## Appendix: Defect interactions in the redox isotherm of $\mathrm{Ce_{0.8}Zr_{0.2}O_{2-\delta}}$

### The isotherm and its assumption

Reduction of a fluorite oxide releases oxygen and leaves one doubly charged vacancy and two electron polarons:

$$\mathrm{O_O^{\times}+2\,Ce_{Ce}^{\times}\rightleftharpoons V_O^{\bullet\bullet}+2\,Ce_{Ce}'+\tfrac12\,O_2(g)}.$$

The model takes Zr as fixed in place and in the charge state $4+$, so the polarons occupy Ce sites alone. All Ce sites are equivalent for an isolated polaron, and all oxygen sites for an isolated vacancy. The lattice is rigid, the gas is ideal, and $p=p_{\mathrm{O_2}}/p^\circ$ with $p^\circ=1$ bar. Amounts are counted per formula unit: $x$ Ce sites, two oxygen sites, $v$ vacancies and $n$ polarons. Without acceptors, $v=\delta$ and $n=2\delta$.

If the defects are distributed at random over their sites, the mass-action law is

$$K=\frac{\delta(2\delta)^2p^{1/2}}{(2-\delta)(x-2\delta)^2},\qquad K=e^{-\Delta G^\circ/RT}. \tag{1}$$

For $x=1$ every cation is reducible and the last factor becomes $(1-2\delta)^2$. For $\delta\ll x$, equation (1) gives $\delta=(Kx^2/2)^{1/3}p^{-1/6}$.

The partial enthalpy of reduction, per mole of O atoms removed, is

$$h(\delta)=-\frac R2\left(\frac{\partial\ln p}{\partial(1/T)}\right)_\delta. \tag{2}$$

At fixed $\delta$ the concentration factors in (1) do not depend on temperature. Hence (1) and (2) give $h=\Delta H^\circ$ at every $\delta$.

The assumption examined here is that **the defects do not interact**. It enters when the chemical potentials of vacancies and polarons are written with ideal site-mixing terms alone. Equation (2) does not need it, but the equality $h=\Delta H^\circ$ does.

### The first correction

Let a vacancy and a polaron on neighbouring sites have the energy $-\varepsilon$ relative to separated defects, with $\varepsilon$ independent of temperature. All other interactions remain zero. With $s_i$ and $t_j$ equal to 1 on sites occupied by a vacancy and a polaron, and to 0 otherwise, the partition function changes by the factor

$$\frac{Z}{Z_0}=\left\langle\prod_{\langle ij\rangle}(1+f s_it_j)\right\rangle_0,\qquad f=e^{\varepsilon/k_BT}-1,$$

where the product runs over neighbouring oxygen–Ce pairs and the average is over random placement.

Each Ce site has eight oxygen neighbours, so there are $8x$ such pairs per formula unit, whatever the arrangement of Zr. Each pair is occupied by a vacancy and a polaron with probability $(v/2)(n/x)$. The term with a single contact therefore contributes

$$\frac{F_{\mathrm{ex}}}{Nk_BT}=-8x\,f\,\frac v2\,\frac nx=-4f\,vn, \tag{3}$$

with $N$ the number of formula units. In the logarithm of $Z/Z_0$, every further term involves at least three defects and is of third or higher order in the concentrations. Equation (3) is thus the complete second-order term, and $x$ has cancelled from it.

With $v=\delta$ and $n=2\delta$, the excess free energy is $-8f\delta^2$ in units of $Nk_BT$. Its derivative with respect to $\delta$, $-16f\delta$, adds to the ideal reaction term. Equilibrium then requires

$$\tfrac12\ln p=\ln K+\ln\frac{(2-\delta)(x-2\delta)^2}{4\delta^3}+16f\delta. \tag{4}$$

For attraction, $f>0$, and a given $\delta$ is reached at a higher oxygen pressure. To first order, $\ln p$ at fixed $\delta$ rises by $32f\delta$.

At fixed $p$ and $T$, let $\delta_0$ be the solution without interaction. Since the leading concentration dependence in (4) is $-3\ln\delta$, the first correction is

$$\frac{\delta-\delta_0}{\delta_0}=\frac{16}{3}f\delta_0. \tag{5}$$

For the enthalpy, differentiate (4) with respect to $1/T$ at fixed $\delta$. With $\varepsilon_m=N_A\varepsilon$, equation (2) gives

$$h(\delta)=\Delta H^\circ-16\,\delta\,\varepsilon_m e^{\varepsilon/k_BT}. \tag{6}$$

The same result follows from counting contacts. To second order there are $8\delta^2e^{\varepsilon/k_BT}$ of them per formula unit. Removing one more oxygen atom adds $16\delta e^{\varepsilon/k_BT}$ contacts, each of energy $-\varepsilon$.

### Size for the mixed oxide

Take $x=0.8$, $T=1273$ K and $\delta=0.005$. The contact energies in the table are assumed parameters, so the corrections are those of the model. Neither $K$ nor $\Delta H^\circ$ is needed to evaluate them. The second and fourth columns refer to fixed $\delta$; the third uses the same number as $\delta_0$ in (5).

| Assumed $\varepsilon$ (eV) | Shift of $\ln p$ | Change of $\delta$ at fixed $p$ (%) | $h-\Delta H^\circ$ (kJ/mol O) |
|---:|---:|---:|---:|
| 0.05 | 0.0924 | 1.54 | −0.609 |
| 0.10 | 0.238 | 3.97 | −1.92 |
| 0.15 | 0.468 | 7.80 | −4.54 |

At this order each correction is proportional to $\delta$ (or $\delta_0$), so halving the nonstoichiometry halves it.

### What the slope of the isotherm reveals

Expanding the site factors in (4) as well gives

$$\tfrac12\ln p=\text{const}-3\ln\delta+B\delta+\dots,\qquad B=16f-\frac12-\frac4x,$$

at fixed temperature, and therefore

$$\left(\frac{\partial\ln\delta}{\partial\ln p}\right)_T=-\frac16\left(1+\frac{B\delta}{3}+\dots\right). \tag{7}$$

Attraction makes the slope steeper, while the exhaustion of oxygen and Ce sites makes it flatter. The two effects cancel to first order when

$$\varepsilon^*=k_BT\ln\left(1+\frac1{32}+\frac1{4x}\right).$$

For the chosen composition and temperature, $\varepsilon^*=0.0324$ eV. All the assumed energies in the table exceed this value, so they give slopes steeper than $-1/6$.

At $\varepsilon=\varepsilon^*$ the slope has no first-order correction, yet equation (6) still gives $h-\Delta H^\circ=-0.336$ kJ/mol O at $\delta=0.005$. A slope of $-1/6$ to first order in $\delta$ therefore does not establish that the defects are non-interacting. The variation of $h$ with $\delta$ distinguishes the two cases.

The plot below shows the relative first-order correction to the slope, $B\delta/3$, and the enthalpy shift divided by $RT$ as functions of $\varepsilon$, for $x=0.8$, $T=1273$ K and $\delta=0.005$. The slope correction passes through zero at $\varepsilon^*$, where the enthalpy shift is already negative. Without interaction the reverse holds: the enthalpy shift vanishes, while site exhaustion still makes the slope flatter than $-1/6$.

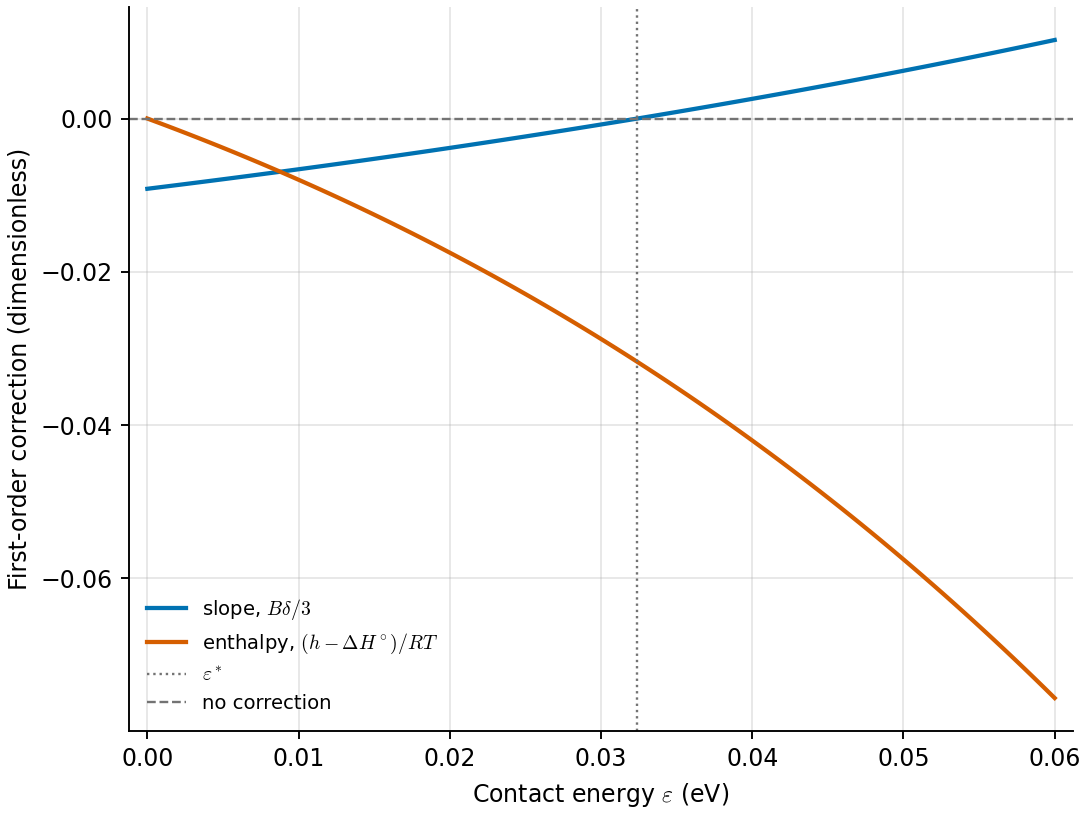

### The acceptor-doped limit

Let a fraction $A$ of the cation sites carry fixed, singly charged acceptors that do not interact with the other defects, and let $x$ remain the fraction of Ce sites. Charge balance gives $v=A/2+\delta_{\mathrm{redox}}$ and $n=2\delta_{\mathrm{redox}}$. For $\delta_{\mathrm{redox}}\ll A$, the vacancy concentration is fixed by the acceptors and the non-interacting law gives $\delta_{\mathrm{redox}}\propto p^{-1/4}$.

The derivative of (3) with respect to $\delta_{\mathrm{redox}}$ now tends to $-4Af$. To first order in $A$, the interaction multiplies $\delta_{\mathrm{redox}}$ by $1+2Af$ and leaves the exponent $-1/4$ unchanged. The partial enthalpy becomes

$$h=\Delta H^\circ-4A\,\varepsilon_m e^{\varepsilon/k_BT}.$$

In this limit the shift does not vanish as $\delta_{\mathrm{redox}}\to0$, because each new polaron meets the vacancies already introduced by the acceptors.